# Rhodes–Wohlfarth ratio and its scaling with the Curie temperature

The Rhodes–Wohlfarth ratio $p_c/p_s$ compares the moment inferred from the paramagnetic susceptibility of a ferromagnet with the moment in its ground state. This page derives its value for local moments and its dependence on $T_c$ for itinerant ones, first from equations of state and then from averages and sum rules.

## Definitions and result

Moments are in Bohr magnetons per atom, with $g=2$. The magnetisation is $m$, the field enters as the energy $h=\mu_B B$, and $\chi=\partial m/\partial h$ is an inverse energy. Boltzmann's constant is $k$. The saturation moment $p_s$ is $m$ at $T=0$ and $h\to0$. The effective moment is defined by a Curie–Weiss law,

$$\chi=\frac{p_{\rm eff}^2}{3k(T-\Theta)},\qquad p_c(p_c+2)=p_{\rm eff}^2,\qquad p_c=\sqrt{1+p_{\rm eff}^2}-1 .$$

The result has three parts:

1. Spin-only local moments have $p_c/p_s=1$.
2. In Stoner theory $p_s\propto T_c$, so at fixed Curie constant the ratio scales as $T_c^{-1}$.
3. In spin-fluctuation theory $p_s^2\propto T_c^{4/3}$, so at fixed Curie constant the ratio scales as $T_c^{-2/3}$.

A fixed Curie constant fixes $p_{\rm eff}$, and with it $p_c$. Both $p_{\rm eff}/p_s$ and $p_c/p_s$ then vary as $1/p_s$. Parts 2 and 3 compare members of a family that share all constants except the distance from the magnetic instability, for small $T_c$.

## The fluctuation spectrum

Part 3 needs a model for the spin fluctuations of a metal. Both routes use the following one. Replace the Brillouin zone by a sphere of equal volume and radius $q_B$, and let $x=q/q_B$. For each component of the moment, with $E=\hbar\omega$,

$$\frac1{\chi_x}=y+Kx^2,\qquad \Gamma_x=\frac{G}{K}\,\frac{x}{\chi_x},\qquad \operatorname{Im}\chi(x,E)=\chi_x\frac{E\,\Gamma_x}{E^2+\Gamma_x^2}.$$

Here $y$ is the inverse uniform susceptibility, and $K$ and $G$ are energies. At $T_c$, $y=0$, which gives $\chi_x=1/(Kx^2)$ and $\Gamma_x=Gx^3$.

The fluctuation–dissipation theorem gives the mean square of one component on one atom. With the Bose function $n(E)=1/(e^{E/kT}-1)$, its thermal part is

$$\frac2\pi\int_0^\infty dE\,n(E)\int_0^1 3x^2dx\,\operatorname{Im}\chi(x,E).$$

The zero-point part has $1/\pi$ in place of $2n(E)/\pi$. The thermal part summed over three components is called $\xi^2$.

## Route A: equations of state

### A1. Local moments

Put a spin $S$ in the molecular field $b=h+\lambda m$, with $\lambda>0$. Its levels are $-2\sigma b$, where $\sigma=-S,\dots,S$. At $T\to0$ the lowest level is occupied, so $p_s=2S$.

For small $b$ the partition function $Z$ obeys

$$\ln Z=\ln(2S+1)+\frac12\left(\frac{2b}{kT}\right)^2\overline{\sigma^2},\qquad \overline{\sigma^2}=\frac{S(S+1)}3 .$$

Then $m=kT\,\partial\ln Z/\partial b$ gives

$$m=\frac{4S(S+1)}{3kT}(h+\lambda m).$$

Solving for $m/h$ gives a Curie–Weiss law with $p_{\rm eff}^2=4S(S+1)$ and $k\Theta=\lambda p_{\rm eff}^2/3$. Since $4S(S+1)=2S(2S+2)$, the positive root is $p_c=2S=p_s$.

### A2. Stoner theory

Let $D$ be the density of states per atom and spin at the Fermi level, with energy derivatives $D'$ and $D''$. The exchange energy is $-Im^2/4$, where $I$ is the Stoner parameter. With separate chemical potentials for the two spin populations, the equation of state is

$$h=\frac{\mu_\uparrow-\mu_\downarrow}2-\frac{I m}2 .$$

**Cubic term.** At $T=0$, moving $m/2$ electrons per atom into the up band shifts its chemical potential by $\delta$, where

$$\frac m2=D\delta+\frac{D'\delta^2}2+\frac{D''\delta^3}6 .$$

Inversion to third order gives

$$\delta=\frac1D\frac m2-\frac{D'}{2D^3}\left(\frac m2\right)^2+\left(\frac{D'^2}{2D^5}-\frac{D''}{6D^4}\right)\left(\frac m2\right)^3 .$$

The down band has $m\to-m$. Half the difference keeps the odd terms:

$$h=rm+um^3,\qquad r(0)=\frac1{2D}-\frac I2,\qquad u=\frac18\left(\frac{D'^2}{2D^5}-\frac{D''}{6D^4}\right).$$

**Temperature dependence.** At fixed electron number the Sommerfeld expansion shifts the chemical potential by $-(\pi^2/6)(kT)^2D'/D$. The derivative of each spin population with respect to its chemical potential changes from $D$ to

$$D_T=D\left[1-\nu(kT)^2\right],\qquad \nu=\frac{\pi^2}6\left(\frac{D'^2}{D^2}-\frac{D''}D\right).$$

To order $T^2$ this gives $r(T)=r(0)+\nu(kT)^2/(2D)$. Take $u>0$ and $\nu>0$. The Curie temperature satisfies $r(T_c)=0$, and the ground state satisfies $p_s^2=-r(0)/u$. Therefore

$$p_s^2=\frac{\nu}{2Du}(kT_c)^2 .$$

The factor in front contains band constants alone, so $p_s\propto T_c$ and the ratio scales as $T_c^{-1}$.

### A3. Spin fluctuations

Give each atom a fluctuating moment $\mathbf m=M\hat z+\delta\mathbf m$ and the local free energy

$$f=\frac r2\,\mathbf m\cdot\mathbf m+\frac u4(\mathbf m\cdot\mathbf m)^2 .$$

Here $r$ and $u$ are constants that already include zero-point effects, and $\delta\mathbf m$ is the thermal part. Averaging $\partial f/\partial m_z$ over independent Gaussian components gives

$$h=M\left[r+uM^2+u\left(3\langle\delta m_z^2\rangle+\langle\delta m_x^2\rangle+\langle\delta m_y^2\rangle\right)\right].$$

The 3 arises because $\delta m_z$ enters both $\mathbf m\cdot\mathbf m$ and $m_z$.

At $T=0$ the thermal averages vanish, so $p_s^2=-r/u$. Above $T_c$ each component carries $\xi^2/3$, and the inverse susceptibility is $r+\frac53u\xi^2$. It vanishes at $T_c$, which gives

$$p_s^2=\frac53\,\xi^2(T_c).$$

For $\xi^2(T_c)$, do the energy integral first. With $v=\Gamma_x/(2\pi kT_c)$, Binet's formula reads

$$\int_0^\infty dE\,\frac{n(E)E}{E^2+\Gamma_x^2}=\frac12\varphi(v),\qquad \varphi(v)=\ln v-\frac1{2v}-\psi(v),$$

where $\psi$ is the digamma function. Inserting $\chi_x\Gamma_x=(G/K)x$ and summing three components,

$$\xi^2(T_c)=\frac{9G}{\pi K}\int_0^1dx\,x^3\varphi(v).$$

Set $\tau=2\pi kT_c/G$. Then $v=x^3/\tau$ and $x^3dx=\frac13\tau^{4/3}v^{1/3}dv$, so that

$$\xi^2(T_c)=\frac{3G}{\pi K}\,\tau^{4/3}\int_0^{1/\tau}dv\,v^{1/3}\varphi(v).$$

At large $v$, $\varphi\to1/(12v^2)$, and at small $v$, $\varphi\to1/(2v)$. The integral therefore converges at both ends. For $\tau\to0$ it becomes a pure number $c$, equal to 1.0061. The result is

$$p_s^2=\frac{5cG}{\pi K}\left(\frac{2\pi kT_c}{G}\right)^{4/3}.$$

At fixed $G$ and $K$, $p_s\propto T_c^{2/3}$ and the ratio scales as $T_c^{-2/3}$.

## Route B: averages and sum rules

### B1. Local moments

Take spins $S$ with ferromagnetic Heisenberg exchange. The fully aligned state is a ground state, so $p_s=2S$.

The exchange conserves total spin. In the paramagnet at zero field, $kT\chi$ is therefore the sum over atoms $j$ of the correlations $\langle m_{z,i}m_{z,j}\rangle$. As $T\to\infty$ the terms with $j\ne i$ vanish, and

$$kT\chi\to\langle m_{z,i}^2\rangle=\frac43S(S+1).$$

The last step uses $\mathbf S\cdot\mathbf S=S(S+1)$ and the equivalence of the three directions. The Curie–Weiss form has the limit $kT\chi\to p_{\rm eff}^2/3$. Hence $p_{\rm eff}^2=4S(S+1)$ and $p_c=2S=p_s$, with no molecular field.

### B2. Stoner theory

Take a density of states that is even about the Fermi level and has $D''<0$ there. The chemical potential then stays in place. The two conditions for magnetism become statements about averages of the same function.

- **At $T_c$.** The Stoner condition is $I\langle D\rangle_{\rm th}=1$, where the weight is minus the energy derivative of the Fermi function.
- **At $T=0$.** The bands are split by $\Delta=Ip_s$. The moment $p_s$ is the integral of the density of states over a window of width $\Delta$, so $I\langle D\rangle_{\rm win}=1$, where the weight is uniform over the window.

The two averages are equal. To second order in energy, each is $D+\frac12D''$ times the variance of its weight. The thermal weight has variance $\pi^2(kT_c)^2/3$ and the window has variance $\Delta^2/12$. Equating them,

$$\Delta=2\pi kT_c,\qquad p_s=\frac{2\pi kT_c}I .$$

The Stoner condition also gives $1/I=D$ plus a term of order $T_c^2$. To leading order $p_s=2\pi D\,kT_c$, so the ratio again scales as $T_c^{-1}$. The formula of A2 reduces to this value when $D'=0$.

### B3. Spin fluctuations

Instead of a quartic free energy, require that the total mean square moment per atom keeps one value $A$. It is the sum of the ordered, thermal and zero-point parts, and the requirement covers the state at $T_c$ and the states at $T=0$ in any small field.

**Zero-point part.** For one component, differentiate the zero-point integral with respect to $y$ at $y=0$. The product $\chi_x\Gamma_x=(G/K)x$ does not depend on $y$, while $\partial\Gamma_x/\partial y=(G/K)x$. The energy integral of $\partial[E/(E^2+\Gamma_x^2)]/\partial\Gamma_x$ is $-1/\Gamma_x$. The slope is therefore

$$-\frac{3G}{\pi K^2}\int_0^1x\,dx=-\frac{3G}{2\pi K^2}\equiv-\eta .$$

It is finite, so the zero-point part of one component is $A_0-\eta y$ to first order. An energy cutoff well above $G$ makes $A_0$ finite.

**Ground state.** Let $s=M^2$. Rotational symmetry gives the transverse inverse susceptibility $y_\perp=h/M\equiv y(s)$. The longitudinal one is $y_\parallel=dh/dM=y+2s\,dy/ds$. With two transverse components and one longitudinal component, the sum rule at $T=0$ reads

$$s-\eta\left(3y+2s\frac{dy}{ds}\right)=A-3A_0 .$$

**Curie point.** At $T_c$, $M=0$ and all three inverse susceptibilities vanish. The sum rule becomes $\xi^2(T_c)=A-3A_0$.

The solution of the ground-state equation that is regular at $s=0$ is

$$y(s)=\frac1{5\eta}\left[s-\frac53\xi^2(T_c)\right].$$

The spontaneous moment has $y=0$, so $p_s^2=\frac53\xi^2(T_c)$. The sum rule has also produced the cubic term of the equation of state, with coefficient $1/(5\eta)$.

**Thermal part.** Now do the momentum integral first. For $kT_c\ll G$, extend it to infinity and put $w=Gx^3/E$. The local spectrum of one component is

$$\int_0^\infty3x^2dx\,\operatorname{Im}\chi=\frac1K\left(\frac EG\right)^{1/3}\int_0^\infty\frac{w^{1/3}dw}{1+w^2}=\frac{\pi}{\sqrt3\,K}\left(\frac EG\right)^{1/3}.$$

Weighting by the Bose function and summing three components gives

$$\xi^2(T_c)=2\sqrt3\;\Gamma_{\rm E}\!\left(\tfrac43\right)\zeta\!\left(\tfrac43\right)\frac GK\left(\frac{kT_c}G\right)^{4/3},$$

where $\Gamma_{\rm E}$ is the gamma function and $\zeta$ the Riemann zeta function. The power is $\frac13$ from the spectrum plus 1 from the energy integration. Thus $p_s^2\propto T_c^{4/3}$, and the ratio scales as $T_c^{-2/3}$.

Comparison with A3 fixes the number found there by integration:

$$c=\frac{\Gamma_{\rm E}(4/3)\,\zeta(4/3)}{\sqrt3\,(2\pi)^{1/3}} .$$

## Using the result

### Iron and nickel

The compiled spin moments are 2.13 $\mu_B$ for bcc iron and 0.57 $\mu_B$ for fcc nickel (Ekholm 2018). Take them as $p_s$, which leaves out any orbital part and reads them as ground-state values. Continuing $p_{\rm eff}^2=p_s(p_s+2)$ to non-integer $p_s$ gives the effective moment at which $p_c/p_s=1$:

- iron: $p_{\rm eff}=$ 2.97
- nickel: $p_{\rm eff}=$ 1.21

Since $p_c$ grows with $p_{\rm eff}$, a larger effective moment than this means a ratio above 1.

The two metals also show why the scaling needs a family. With the compiled Curie temperatures of 1043 K for iron (Arale Brännvall 2024) and 627.5 K for nickel (Pajda 2001), the exponent joining the two points is

$$\frac{\ln(p_s^{\rm Fe}/p_s^{\rm Ni})}{\ln(T_c^{\rm Fe}/T_c^{\rm Ni})}=$$ 2.59.

This exceeds both 1 and $\frac23$. Iron and nickel therefore do not lie on one curve $p_s\propto T_c$ or $p_s\propto T_c^{2/3}$ with common constants.

### A model family

Consider a model ferromagnetic metal with assumed constants $G=$ 1 eV, $K=$ 0.5 eV and $p_{\rm eff}=$ 1.5, so that $p_c=$ 0.803. The second and third columns use the spin-fluctuation formula. The last column is a Stoner family with the same $p_c$, matched to the same ratio at the highest $T_c$.

| $T_c$ (K) | $p_s$, spin fluctuations | $p_c/p_s$, spin fluctuations | $p_c/p_s$, Stoner |
|---|---|---|---|
| 100 | 0.256 | 3.13 | 3.13 |
| 50 | 0.161 | 4.98 | 6.27 |
| 25 | 0.102 | 7.90 | 12.5 |

Halving $T_c$ multiplies the Stoner ratio by 2 and the spin-fluctuation ratio by $2^{2/3}$.

How differently do the two itinerant families depart from the local-moment ratio as $T_c$ falls? The plot shows $p_c/p_s$ against $T_c$ on logarithmic axes, with $p_{\rm eff}=$ 1.5 for both families and $G=$ 1 eV and $K=$ 0.5 eV for the spin fluctuations. From their common point at 100 K both lines rise towards low $T_c$, the Stoner line more steeply, while the local-moment value stays at 1.

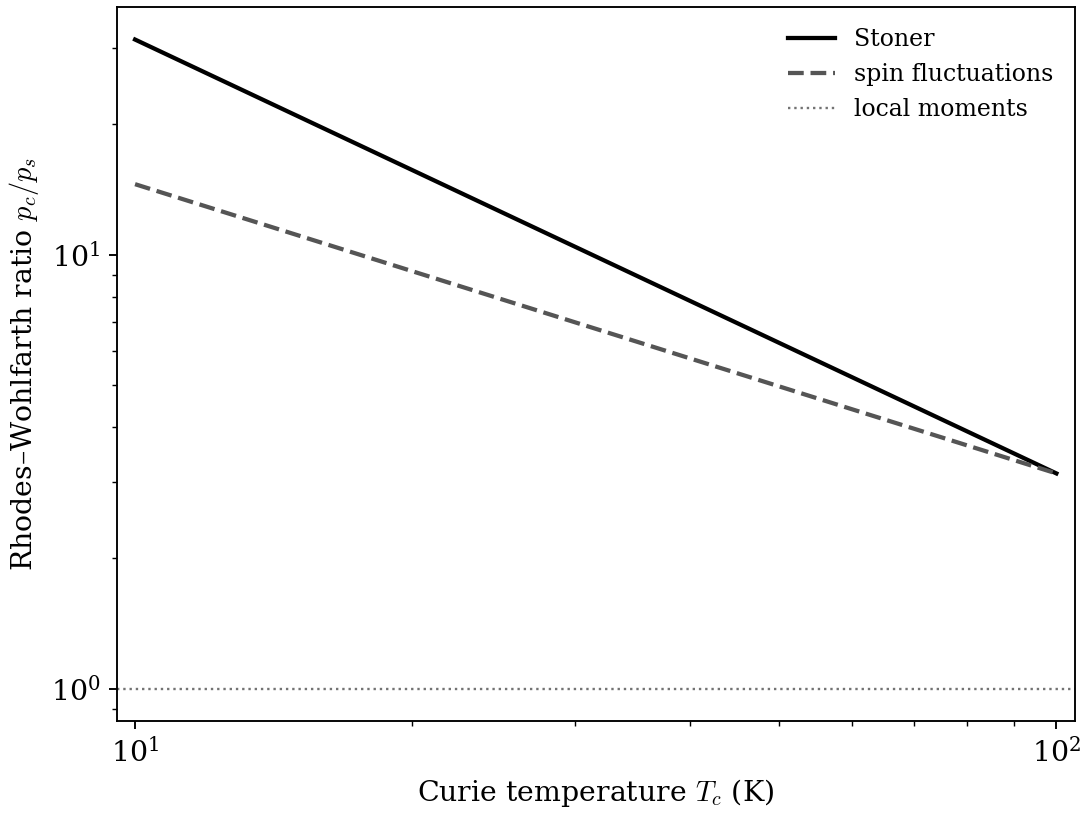

The formula replaces the upper limit $1/\tau$ in A3 by infinity. The large-$v$ form of $\varphi$ shows that this adds $\tau^{2/3}/8$ to the integral. At the highest $T_c$ in the table the addition is 1.8 percent of $c$.

## What each route assumes

**Common to both routes**

- The moments are spin moments with $g=2$.
- The Curie constant is held fixed across a family. This is a separate condition on the data.
- The transition is continuous, and $T_c$ is where the paramagnetic inverse susceptibility vanishes.
- In part 3 the fluctuations have the damped spectrum given above, with $G$ and $K$ the same for all members and $2\pi kT_c\ll G$.

**Route A**

- A1 treats the exchange as a molecular field.
- A2 uses a smooth density of states, small $m$ and $T$, and positive $u$ and $\nu$. It allows $D'\ne0$.
- A3 uses a local quartic free energy with constant $r$ and $u$, and Gaussian thermal fluctuations.

**Route B**

- B1 uses Heisenberg exchange and reads the Curie constant from the high-temperature limit.
- B2 uses a density of states that is even about the Fermi level, with $D''<0$, and small $\Delta$ and $kT_c$.
- B3 uses conservation of the total mean square moment. It also uses a zero-point part linear in $y$, the same spectral form for longitudinal and transverse components, and an equation of state regular in $M^2$.

**The fixed Curie constant in Stoner theory.** Write $p_s=\kappa T_c$. The result of A2 then gives $1/\chi=u\kappa^2(T^2-T_c^2)$ above $T_c$. Its tangent at $T_c$ has slope $2u\kappa^2T_c$, which corresponds to

$$p_{\rm eff}^2=\frac{3k}{2u\kappa^2T_c}.$$

If $p_{\rm eff}$ is taken from this tangent at fixed band constants, it varies as $T_c^{-1/2}$, and $p_{\rm eff}/p_s$ scales as $T_c^{-3/2}$. The law $T_c^{-1}$ belongs to members compared at equal Curie constant.

**Both mechanisms together.** Suppose $r$ in A3 also contains the Stoner term proportional to $T^2$. Relative to the fluctuation term at $T_c$, it varies as $T_c^2/T_c^{4/3}=T_c^{2/3}$, which vanishes as $T_c\to0$. In that limit the combined model has $p_s\propto T_c^{2/3}$, and at fixed Curie constant its Rhodes–Wohlfarth ratio grows as $T_c^{-2/3}$.